A metal strip of half-width $b$ and length $L$ lies on a substrate of conductivity $k$ and diffusivity $D$. Current at angular frequency $\omega$ heats it at $2\omega$, with power amplitude $P$. The mean strip temperature oscillates as $\mathrm{Re}[Te^{2i\omega t}]$.

The grey curves are numerical integrals for an ideal strip: uniform heat flux, no heat capacity of its own, and a substrate so deep and a strip so long that neither end matters. Below, $F=\pi LkT/P$, and $q=\sqrt{2i\omega/D}$ is the complex inverse thermal length, so $(qb)^2=i\Omega$.

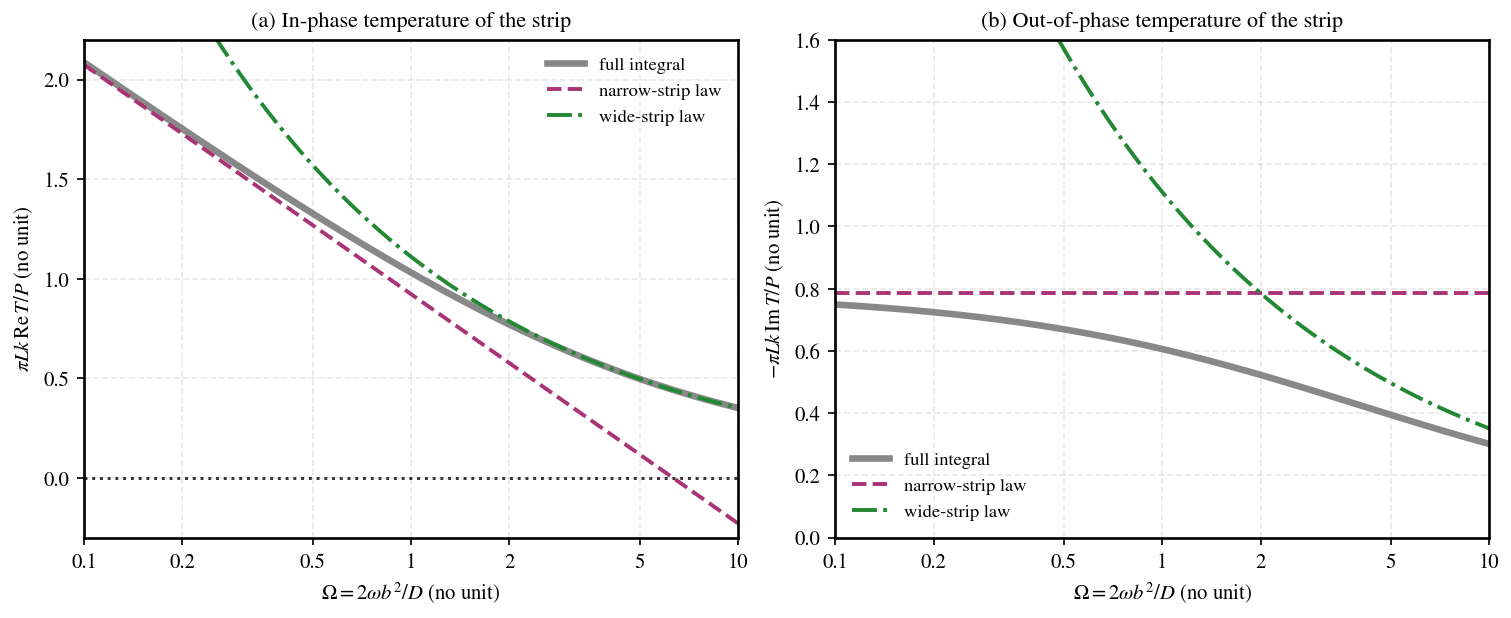

**1. In panel (b) the two limiting laws cross at $\Omega=2$. Is their common value a good estimate there?**

No. Both give about 0.79, while the grey curve is near 0.52, so they agree on a value about 50% too high. Two asymptotes can meet where neither is valid. Here both lie above the full result across the whole panel, so even choosing the lower one at each $\Omega$ only gives an upper estimate.

**2. An experimenter takes data from $\Omega=0.5$ to 2 and finds $k$ from the narrow-strip slope, $d\,\mathrm{Re}\,F/d\ln\omega=-\tfrac12$. How wrong is the result?**

In panel (a), the grey curve falls from about 1.33 to 0.77 over this range. Its mean slope is

$$\frac{0.77-1.33}{\ln 4}\approx-0.40 .$$

Since the inferred $k$ is inversely proportional to the measured slope, it comes out too large by a factor $0.50/0.40$, or about 25%. The vertical offset between grey and magenta is not itself the problem: a constant offset would leave $k$ untouched. The damage comes from the offset growing with frequency.

**3. The magenta line in panel (a) becomes negative near $\Omega=6.3$. Can its failure be proved at a lower frequency, without the grey curve?**

Yes. Split the heat flux into spatial components of wavenumber $\lambda$. Each contributes to $F$ with a non-negative weight times $1/\sqrt{\lambda^2+q^2}$. Because $q^2$ is positive imaginary, every such term has a phase between $0$ and $-45^\circ$, and so does their sum. Hence

$$0\le-\mathrm{Im}\,F\le\mathrm{Re}\,F .$$

The narrow-strip law fixes $-\mathrm{Im}\,F$ at $\pi/4\approx0.79$. Its in-phase part drops below that value near $\Omega=1.3$. Beyond this point the pair of magenta lines describes a phase lag that this model cannot produce, although both values still look harmless.

**4. At $\Omega=5$ the wide-strip law is indistinguishable from the full result in panel (a), yet clearly too high in panel (b). Why does one approximation succeed and fail at the same frequency?**

The law assumes that heat flows straight down. The tempting conclusion from panel (a) is that sideways flow at the edges has become negligible. Panel (b) rules that out, so the edge correction must be almost purely out of phase.

To check, write $F$ as the average of the line-source response $K_0$, a modified Bessel function, over source and sensor positions on the strip:

$$F=2\int_0^1(1-t)\,K_0(2qbt)\,dt .$$

For $|q|b\gg1$ the upper limit can be moved to infinity. With $\int_0^\infty K_0(z)\,dz=\pi/2$ and $\int_0^\infty zK_0(z)\,dz=1$,

$$F\simeq\frac{\pi}{2qb}-\frac{1}{2(qb)^2}
=\frac{\pi}{2qb}+\frac{i}{2\Omega}.$$

The first term is the wide-strip law. The second, the edge correction, is purely imaginary: it leaves panel (a) alone and lowers the curve in panel (b) by $1/(2\Omega)$. That predicts a gap of 0.10 at $\Omega=5$ and 0.05 at $\Omega=10$, as the green and grey curves show. What remains is exponentially small in $|q|b$, which explains the close match in panel (a).

The phase has a simple origin. One factor $1/q$ belongs to the downward heat flow, the other to the width of the edge zone. Each carries $-45^\circ$, so the temperature deficit caused by the edges lags the heating by $90^\circ$. An in-phase fit alone could therefore suggest one-dimensional flow while edge losses are still plainly present.